SOLUTION KEY: PREDICTION ERROR OF A LEAST-SQUARES SOFT SENSOR FOR SiGe EPITAXY

Problem and conventions

A soft sensor predicts the thickness of a SiGe film from tool readings. Let y be the deviation of the measured thickness from its known mean, and let x be the deviation of a tool reading from its known mean. No intercept is fitted. In the one-feature model, wafer i obeys

  yᵢ = b xᵢ + eᵢ.

The xᵢ are independent Gaussian variables with mean 0 and variance τ². The noise terms eᵢ have mean 0 and variance s², are uncorrelated with one another and are independent of all features. The new wafer, labelled 0, follows the same law and is independent of the training wafers. Its error is y₀ − ŷ₀, the measured value minus the prediction. The symbol E denotes an average over training wafers and new wafer together, unless a condition is stated.

The numerical model has one temperature feature with an assumed standard deviation τ = 0.8 K and an assumed noise s = 0.5 nm.

The tasks are to find the mean squared error for three training wafers, to extend it to n wafers, to add a second, correlated feature, and to compare with the general statement for p features:

  MSE = s² [1 + p/(n − p − 1)],  n > p + 1.

For p = 1 this condition requires n ≥ 3, so three wafers and one feature form the smallest case.

(a) Error for a fixed training set [3 marks]

Least squares minimises Σ(yᵢ − b̂xᵢ)². Setting the derivative with respect to b̂ to zero gives

  b̂ = Σxᵢyᵢ/Q,  Q = Σxᵢ².

Inserting the model for yᵢ gives

  b̂ − b = Σxᵢeᵢ/Q.

For fixed training features this has mean 0 and variance s²Σxᵢ²/Q² = s²/Q. The new error is

  y₀ − ŷ₀ = e₀ − (b̂ − b)x₀.

The cross term averages to zero because e₀ has mean 0 and is uncorrelated with the training noise. Since E[x₀²] = τ²,

  E[(y₀ − ŷ₀)² | training features] = s²(1 + τ²/Q).

Numerical case: the three temperature deviations are given as -1.0, 0.5 and 1.0 K. Then Q = 2.25 K², and the mean squared error is 0.321 nm². This is the error for one particular set of features; part (b) averages over such sets.

(b) Average over three training wafers [4 marks]

Put uᵢ = xᵢ/τ and r² = u₁² + u₂² + u₃². Then τ²/Q = 1/r², and τ has dropped out. The three standard normal variables have the joint density (2π)^(−3/2) exp(−r²/2). Multiplying by the area 4πr² of a sphere gives the density of r:

  f(r) = √(2/π) r² exp(−r²/2),  r > 0.

The factor r² cancels the inverse square in the required average:

  E[1/r²] = √(2/π) ∫₀^∞ exp(−r²/2) dr = √(2/π) √(π/2) = 1.

Therefore

  MSE = s²(1 + 1) = 2s².

The general statement gives s²[1 + 1/(3 − 1 − 1)] = 2s², the same value. Half of the error is the noise of the new wafer, and half comes from the estimated coefficient.

Numerical case: MSE = 0.500 nm², with a root mean square error of 0.707 nm. The training set in part (a) has a smaller error than this average.

(c) One feature and n wafers [3 marks]

For n wafers, v = Q/τ² is a sum of n squared standard normal variables. It has the chi-square density with n degrees of freedom,

  f(v) = v^(n/2−1) exp(−v/2) / [2^(n/2) Γ(n/2)].

For n > 2 the gamma integral gives

  E[1/v] = 2^(n/2−1) Γ(n/2 − 1) / [2^(n/2) Γ(n/2)] = 1/(n − 2),

where Γ(n/2) = (n/2 − 1)Γ(n/2 − 1) was used. Hence

  MSE = s²[1 + 1/(n − 2)],

which is the general statement at p = 1.

For n = 2 the integrand of E[1/v] behaves as 1/v near v = 0, and the integral diverges logarithmically. For n = 1 it behaves as v^(−3/2) and also diverges. The conditional error in part (a) is finite for every Q > 0, but its average is infinite for one or two wafers. Training sets with nearly equal readings close to the mean cause the divergence, because they make Q small.

(d) Two correlated features and four wafers [4 marks]

For p = 2 the condition n > p + 1 requires at least four wafers. Divide each feature by its standard deviation. The fitted coefficients rescale in the opposite sense, so the predictions do not change. The remaining covariance matrix Σ has diagonal entries 1 and off-diagonal entries ρ, with |ρ| < 1.

Let X be the matrix with one row per training wafer and one column per feature, and let W = XᵀX. The argument of part (a), with s²/Q replaced by the covariance matrix s²W⁻¹ of the coefficients, gives

  MSE = s²{1 + E[tr(ΣW⁻¹)]}.

For four wafers W has the Wishart density

  f(W) = √(det W) exp[−½ tr(Σ⁻¹W)] / [8π(1 − ρ²)²]

with respect to dW₁₁ dW₂₂ dW₁₂. Introduce

  W₁₁ = t(1 + x),  W₂₂ = t(1 − x),  W₁₂ = ty,

where t > 0 and x² + y² < 1; in this part x and y are integration variables. The volume element is 2t² dt dx dy, and

  det W = t²(1 − x² − y²),
  ½ tr(Σ⁻¹W) = t(1 − ρy)/(1 − ρ²),
  tr(ΣW⁻¹) = 2(1 − ρy)/[t(1 − x² − y²)].

The integrand for the average of the trace is then

  4t²(1 − ρy) exp[−t(1 − ρy)/(1 − ρ²)] / √(1 − x² − y²),

divided by 8π(1 − ρ²)². Three elementary integrals follow.

  1. The integral over x of 1/√(1 − y² − x²) is π.
  2. The integral over t of t² exp[−t(1 − ρy)/(1 − ρ²)] is 2(1 − ρ²)³/(1 − ρy)³.
  3. The integral over y from −1 to 1 of 1/(1 − ρy)² is 2/(1 − ρ²).

Together they give

  E[tr(ΣW⁻¹)] = 8π(1 − ρ²)³ · [2/(1 − ρ²)] / [8π(1 − ρ²)²] = 2.

The correlation has cancelled, and

  MSE = s²(1 + 2) = 3s².

The general statement gives s²[1 + 2/(4 − 2 − 1)] = 3s². In the numerical model this is 0.750 nm² for every ρ with |ρ| < 1.

(e) General statement, reduced to the one-feature model [4 marks]

Let the rows of X be independent Gaussian vectors with mean 0 and a positive definite p × p covariance matrix Σ. Let n > p + 1. As in part (d),

  MSE = s²{1 + E[tr(Σ(XᵀX)⁻¹)]}.

Step 1: remove the covariance. Write Σ = AᵀA with A invertible, and X = ZA, where all entries of Z are independent standard normal variables. Then

  tr[Σ(XᵀX)⁻¹] = tr[AᵀA A⁻¹(ZᵀZ)⁻¹(Aᵀ)⁻¹] = tr[(ZᵀZ)⁻¹].

The result is therefore independent of Σ, for each Z and not merely on average.

Step 2: reduce to one column. Let zⱼ be column j of Z, and let Pⱼ be the orthogonal projector onto the span of the other p − 1 columns. Block inversion gives

  [(ZᵀZ)⁻¹]ⱼⱼ = 1/[zⱼᵀ(1 − Pⱼ)zⱼ].

The column zⱼ is independent of Pⱼ, and 1 − Pⱼ projects onto a space of dimension m = n − p + 1. The denominator is thus a sum of m squared standard normal variables. This is the quantity v of part (c), with m wafers in place of n. Its mean inverse is

  1/(m − 2) = 1/(n − p − 1).

Step 3: add the p diagonal entries. The trace has the mean p/(n − p − 1), so

  MSE = s²[1 + p/(n − p − 1)].

Each feature contributes as much as the single feature of a model with p − 1 fewer wafers.

Numerical case: with p = 15 flow and temperature features and n = 40 wafers, each feature acts as in a one-feature model with m = 26 wafers. The error is

  MSE = 1.625 s² = 0.406 nm²,

and the root mean square error is 0.637 nm.

Comparison of MSE/s² from the integrals in parts (b), (d) and (c) with the general formula:

  Case                          Integral      Formula
  1 feature, 3 wafers           2.000         2.000
  2 features, 4 wafers          3.000         3.000
  15 features, 40 wafers        1.625         1.625

The last integral entry is 1 plus p times the chi-square average of part (c), taken with m degrees of freedom.

(f) Wafers needed for a stated estimation error [2 marks]

The part of the error caused by the estimated coefficients is s²p/(n − p − 1). Requiring it to be no larger than f s², with f > 0, gives

  n ≥ p + 1 + p/f.

For p = 15 and a required f = 0.1, this means at least 166 training wafers. The value of s cancels from this count.

The number n of training wafers is varied in the plot of the estimation error p/(n − p − 1), in units of s², for models with p fixed at 5, 10 and 15 features. Each curve falls as n grows, and a model with more features needs more wafers to reach the required f = 0.1. The curve for p = 15 meets this limit at n = 166.

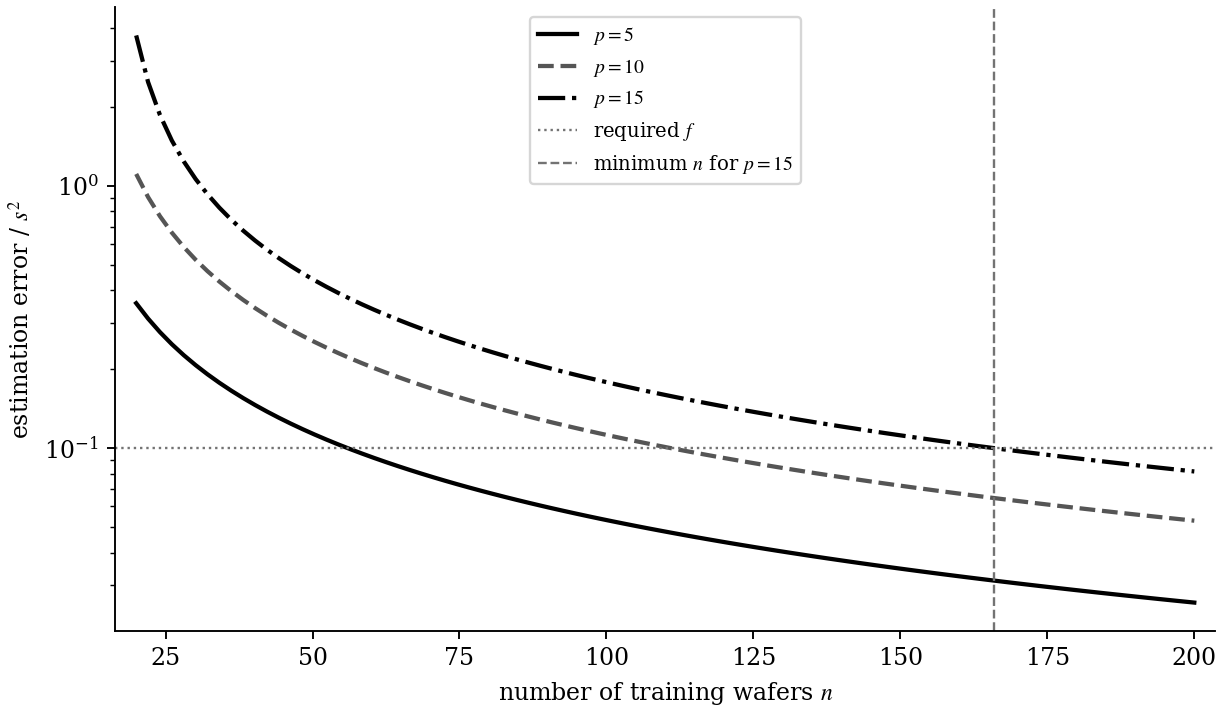

Final answer: the three-wafer, one-feature model gives 2s², in exact agreement with s²[1 + p/(n − p − 1)]. The premises are a correctly specified linear model with known means, independent Gaussian feature rows with a common positive definite covariance, noise of constant variance that is uncorrelated between wafers and independent of the features, and n > p + 1.